# A photon in a crossed field: dispersion and decay

## Problem 1. The phase of a virtual pair

**Lecturer:** Take $\hbar=c=1$ and Heaviside–Lorentz units, with electron mass $m$, electron charge $-e$ and $e^2=4\pi\alpha$. A crossed field has constant, uniform $\mathbf E\perp\mathbf B$ with $E=B$. Let $\mathbf E\times\mathbf B$ point along $-z$, and send a photon of frequency $\omega$ along $+z$. Define

$$\mathbf F=e(\mathbf E+\hat{\mathbf z}\times\mathbf B),\qquad \chi=\frac{\omega F}{m^3}.$$

The photon becomes an electron–positron pair. Find the phase that the pair gathers before it recombines.

**Student:** The Lorentz force depends on each particle's velocity. How can a single vector $\mathbf F$ describe it?

**Lecturer (solution):** Use the light-front time $\tau=(t+z)/2$, which advances like $t$ along the photon's path. The Lorentz force then conserves $p^0+p_z$ and changes the transverse momenta at the constant rates $\pm\mathbf F$.

Give the positron a share $x$ of the photon's $p^0+p_z=2\omega$, and write $\xi=x(1-x)$. The energy conjugate to $\tau$ is $p^0-p_z$. It is zero for the photon and $(m^2+p^2)/(2\omega\xi)$ for a pair with transverse momenta $\pm\mathbf p$. The Volkov solutions of the Dirac equation carry its time integral as their phase.

Let the pair live for a time $T$, and let $\mathbf p$ now denote the momentum halfway through. The end values are $\mathbf p_\pm=\mathbf p\pm\mathbf FT/2$, and

$$\Phi=\int_{-T/2}^{T/2}\frac{m^2+(\mathbf p+\mathbf F\tau)^2}{2\omega\xi}\,d\tau=\frac{(m^2+p^2)T+F^2T^3/12}{2\omega\xi}.\tag{1}$$

## Problem 2. Closing the loop

**Lecturer:** Define an eigenvalue $\Pi$ of the polarisation operator by $\omega^2-k^2=\Pi$, with $k$ the wave number, so that $\Pi$ is the photon mass squared. Find it to first order in $\alpha$, with the photon entering the loop at $k=\omega$.

**Student:** Which eigenvalue? The field could mix the polarisations.

**Lecturer (solution):** Reflection in the plane of $\hat{\mathbf z}$ and $\mathbf F$ leaves the field unchanged, so the eigenmodes are even or odd under it. Mode 1 has its unit electric vector $\boldsymbol\epsilon$ along $\mathbf F$, and mode 2 has it perpendicular. Put $\eta=(\boldsymbol\epsilon\cdot\mathbf F)^2/F^2$, which is 1 or 0 respectively. Braces will list mode 1 first.

Between light-front helicity spinors, with suitable phases, the vertex is $eV/\sqrt\xi$, where in terms of Pauli matrices

$$V=(1-2x)\,\boldsymbol\epsilon\cdot\mathbf p+i\sigma_z(\boldsymbol\epsilon\times\mathbf p)_z+im\,\boldsymbol\sigma\cdot\boldsymbol\epsilon .$$

The spin sum over the two vertices is $2e^2N/\xi$, with

$$N=\tfrac12\operatorname{tr}V^\dagger(\mathbf p_+)V(\mathbf p_-)=m^2+\mathbf p_+\cdot\mathbf p_--4\xi(\boldsymbol\epsilon\cdot\mathbf p_+)(\boldsymbol\epsilon\cdot\mathbf p_-).$$

The three particles bring the normalisation $1/(8\omega^3\xi)$. Second-order perturbation theory gives the shift of the photon's light-front energy:

$$\frac{\Pi}{2\omega}=-i\int_0^\infty K\,dT,\qquad K=\int\frac{\omega\,dx\,d^2p}{(2\pi)^3}\,\frac{2e^2N}{8\omega^3\xi^2}\,e^{-i\Phi}.\tag{2}$$

Lifetime contours tilt slightly into the lower half-plane. The Gaussian integral over $\mathbf p$ supplies a factor $2\pi\omega\xi/(iT)$. It replaces $p^2$ in $N$ by $2\omega\xi/(iT)$, and $(\boldsymbol\epsilon\cdot\mathbf p)^2$ by half of that. With $s=m^2T/(2\omega\xi)$ and $a=\xi\chi$,

$$\Pi=-\frac{\alpha m^2}{2\pi}\int_0^1\frac{dx}{\xi}\int_0^\infty\frac{ds}{s}\,e^{-i(s+a^2s^3/3)}\left[1+\frac{1-2\xi}{is}-a^2s^2(1-4\xi\eta)\right].\tag{3}$$

## Problem 3. A finite mass

**Student:** That diverges at $s=0$.

**Lecturer:** Renormalisation requires a massless photon at $F=0$, so subtract the zero-field value. This also removes the instantaneous light-front term, which has no lifetime during which $\mathbf F$ could act. Reduce what remains to one integral, using

$$f(\zeta)=i\int_0^\infty e^{-i(\zeta u+u^3/3)}\,du,\qquad \zeta=(\xi\chi)^{-2/3}.$$

**Student (solution):** I define

$$g=e^{-is}\left(e^{-ia^2s^3/3}-1\right),\qquad G=\int_0^\infty\frac{g}{s}\,ds .$$

Since $g$ vanishes like $s^3$, the subtracted integrals converge. The substitution $s=\zeta u$ and an integration by parts give, in turn,

$$a^2\int_0^\infty s\,e^{-i(s+a^2s^3/3)}ds=\frac{f'}{\zeta},\qquad \int_0^\infty\frac{g}{is^2}\,ds=-G-\frac{f'}{\zeta}.$$

Therefore

$$\Pi=-\frac{\alpha m^2}{\pi}\int_0^1dx\left[G-\left(\frac1\xi-1-2\eta\right)\frac{f'}{\zeta}\right].$$

But $G$ is still there.

**Lecturer:** The exponential in $f$, multiplied by $\zeta+u^2$, is a total derivative, so $f''=\zeta f-1$. Hence $dG/d\zeta=1/\zeta-f=-f''/\zeta$. Integrate twice by parts in $x$. The end terms vanish because $\zeta\to\infty$ there:

$$\int_0^1G\,dx=\int_0^1\frac{x-\frac12}{\zeta}\,\frac{df'}{dx}\,dx=\int_0^1\frac{1-7\xi}{3\xi}\,\frac{f'}{\zeta}\,dx .$$

Collecting terms gives the one-loop result for any $\chi$:

$$\boxed{\Pi=\frac{2\alpha m^2}{3\pi}\int_0^1dx\left(\frac1\xi+2-3\eta\right)\frac{f'(\zeta)}{\zeta}}\tag{4}$$

## Problem 4. Small χ

**Lecturer:** Find the refractive index $n=k/\omega$ for $\chi\ll1$. Assume $|\Pi|\ll\omega^2$, so that $n-1=-\Pi/(2\omega^2)$.

**Student:** The integrand of $f'$ oscillates with growing amplitude. Why should I trust an expansion of it?

**Lecturer (solution):** Rotate the contour with $u=e^{-i\pi/6}v$, and it decays:

$$f'(\zeta)=e^{-i\pi/3}\int_0^\infty v\,\exp\left(-e^{i\pi/3}\zeta v-\frac{v^3}{3}\right)dv.\tag{5}$$

Because $\xi\le1/4$, we have $\zeta\ge(4/\chi)^{2/3}\gg1$ for every $x$. The integral then comes from $v\sim1/\zeta$, where the cubic term is of order $\zeta^{-3}$. To leading order $f'=-1/\zeta^2$, so $f'/\zeta=-\xi^2\chi^2$. With $\int_0^1\xi\,dx=1/6$ and $\int_0^1\xi^2dx=1/30$,

$$\Pi=-\{4,7\}\frac{\alpha m^2\chi^2}{45\pi},\qquad \boxed{n-1=\{4,7\}\frac{\alpha m^2\chi^2}{90\pi\omega^2}}\tag{6}$$

The mass squared is negative, and both indices exceed one.

## Problem 5. Large χ

**Lecturer:** Now find $\Pi$ for $\chi\gg1$.

**Student:** I would set $\zeta=0$ in $f'$, but near $x=0$ and $x=1$ it stays large.

**Lecturer (solution):** Equation (5) bounds $|f'(\zeta)|$ by $|f'(0)|$, and the weight $\xi^{-1/3}$ is integrable at both ends. Dominated convergence therefore lets you use

$$f'(0)=3^{-1/3}\,\Gamma(2/3)\,\frac{1-i\sqrt3}{2}.$$

The remaining integrals are beta functions:

$$\int_0^1\xi^{-1/3}dx=\frac{\Gamma(2/3)^2}{\Gamma(4/3)}=7\int_0^1\xi^{2/3}dx .$$

The two modes thus carry weights $6/7$ and $9/7$, and

$$\boxed{\Pi=C_{1,2}\,(1-i\sqrt3)\,\alpha m^2\chi^{2/3}},\qquad C_{1,2}=\{2,3\}\frac{\Gamma(2/3)^3}{7\pi\,3^{1/3}\,\Gamma(4/3)}.\tag{7}$$

The coefficients are $C_1$ = 0.175 and $C_2$ = 0.263. The real part of $\Pi$ is now positive, so $\operatorname{Re}n<1$.

**Student:** Then the photon travels faster than light in an empty vacuum?

**Lecturer:** Its phase does. At fixed field $\Pi\propto k^{2/3}$, and $\omega=k+\Pi/(2k)$ gives the group velocity

$$\frac{d\operatorname{Re}\omega}{dk}=1-\frac{\operatorname{Re}\Pi}{6k^2}<1 .$$

## Problem 6. The imaginary part

**Lecturer:** Relate $\operatorname{Im}\Pi$ to the rate $W$ at which the photon creates real pairs.

**Student (solution):** The pair probability is the squared first-order amplitude, summed over pair states. That is a double integral over two vertex times. Its integrand is $K$ for one time order and $K^*$ for the other, so the probability per unit time is $W=2\operatorname{Re}\int_0^\infty K\,dT$. The subtracted zero-field term contributes no rate, because $m^2+p^2>0$ forbids free decay. Comparison with (2) gives

$$\boxed{\operatorname{Im}\Pi=-\omega W}\tag{8}$$

For large $\chi$, then, $W=\sqrt3\,C_{1,2}\,\alpha m^2\chi^{2/3}/\omega$. But (6) is real. Where did the pairs go at small $\chi$?

**Lecturer:** Their rate is smaller than every power of $\chi$. The integral representation of the Airy function gives $\operatorname{Im}f=\pi\operatorname{Ai}$, so

$$W=-\frac{2\alpha m^2}{3\omega}\int_0^1dx\left(\frac1\xi+2-3\eta\right)\frac{\operatorname{Ai}'(\zeta)}{\zeta}.$$

For large $\zeta$, $\operatorname{Ai}'\simeq-\zeta^{1/4}e^{-2/(3\xi\chi)}/(2\sqrt\pi)$. The integrand peaks at $x=1/2$, where $1/\xi\simeq4+16(x-\frac12)^2$. The Gaussian integral yields

$$W\simeq\{1,2\}\,\frac18\sqrt{\frac32}\;\frac{\alpha m^2\chi}{\omega}\,e^{-8/(3\chi)}.\tag{9}$$

Where does the exponential suppression give way to the power law? The plot shows $\omega W/(\alpha m^2)$ for both modes from the full Airy integral, which stays close to (9) for $\chi\lesssim1$, then falls short of it and slowly approaches $\sqrt3\,C_{1,2}\,\chi^{2/3}$ from below. Mode 2 decays faster throughout, by a factor that goes from 2 at small $\chi$ to $3/2$ at large $\chi$.

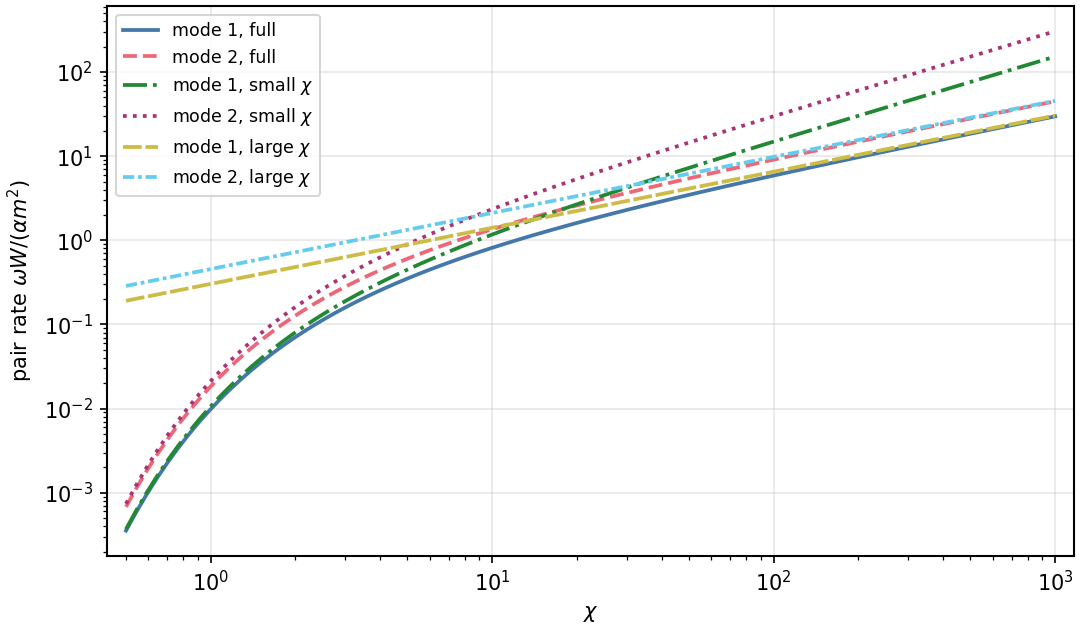

## Problem 7. Light in a magnet

**Lecturer:** Light of wavelength $\lambda$ = 1064 nm crosses a uniform, static field $B$ = 2.5 T at right angles, in vacuum. Take an assumed field length $L$ = 1 m. Find both indices, the phase difference between the modes and the pair rate.

**Student:** A magnet has $E=0$. It is no crossed field, so (6) has not been proved for it.

**Lecturer (solution):** Then derive the indices independently. For $\omega\ll m$ and $B\ll B_c=m^2/e$, the one-loop Euler–Heisenberg correction to the Lagrangian is

$$\delta\mathcal L=\frac{2\alpha^2}{45m^4}\left[(\mathbf E_{\rm tot}^2-\mathbf B_{\rm tot}^2)^2+7(\mathbf E_{\rm tot}\cdot\mathbf B_{\rm tot})^2\right].$$

Add a wave with electric field $\mathcal E$ to the magnet's field, and keep terms quadratic in the wave. To first order in $\delta\mathcal L$, the wave's electric and magnetic fields have equal size inside the bracket.

Here $\mathbf F\perp\mathbf B$, so mode 1 has its magnetic vector along $\mathbf B$, and the first term gives $4B^2\mathcal E^2$. Mode 2 has its electric vector along $\mathbf B$, and the second term gives $7B^2\mathcal E^2$.

The Maxwell term is $(1-n^2)\mathcal E^2/2$, and the total quadratic Lagrangian averages to zero on a plane-wave solution. Hence

$$n-1=\{4,7\}\frac{2\alpha^2B^2}{45m^4}=\{4,7\}\frac{\alpha}{90\pi}\left(\frac{B}{B_c}\right)^2 .$$

This is (6) with $F=eB$, that is, $\chi=(\omega/m)(B/B_c)$. The frequency cancels.

**Student:** I still need to check the conditions. The photon energy is 1.17 eV, so $\omega/m$ = 2.28 × 10⁻⁶. In SI units $B_c=m^2c^2/(e\hbar)$ = 4.41 × 10⁹ T, so $B/B_c$ = 5.66 × 10⁻¹⁰. Both ratios are far below one, and $\chi$ = 1.29 × 10⁻¹⁵. The indices are:

| Mode | Electric vector of the light | $n-1$ |
|---|---|---|
| 1 | perpendicular to $\mathbf B$ | 3.31 × 10⁻²³ |
| 2 | parallel to $\mathbf B$ | 5.80 × 10⁻²³ |

Does (9) now give the pair rate?

**Lecturer:** No. Equation (9) was derived with an electric field present, which can do work on the pair. A static magnetic field supplies no energy, and every Landau level has energy at least $m$. Since $\omega<2m$, a photon cannot create a pair here, and $W=0$.

The magnetised vacuum is therefore birefringent, with $n_2-n_1=\alpha(B/B_c)^2/(30\pi)$ = 2.48 × 10⁻²³. Over the assumed length, mode 2 lags behind mode 1 by $2\pi(n_2-n_1)L/\lambda$ = 1.47 × 10⁻¹⁶ rad.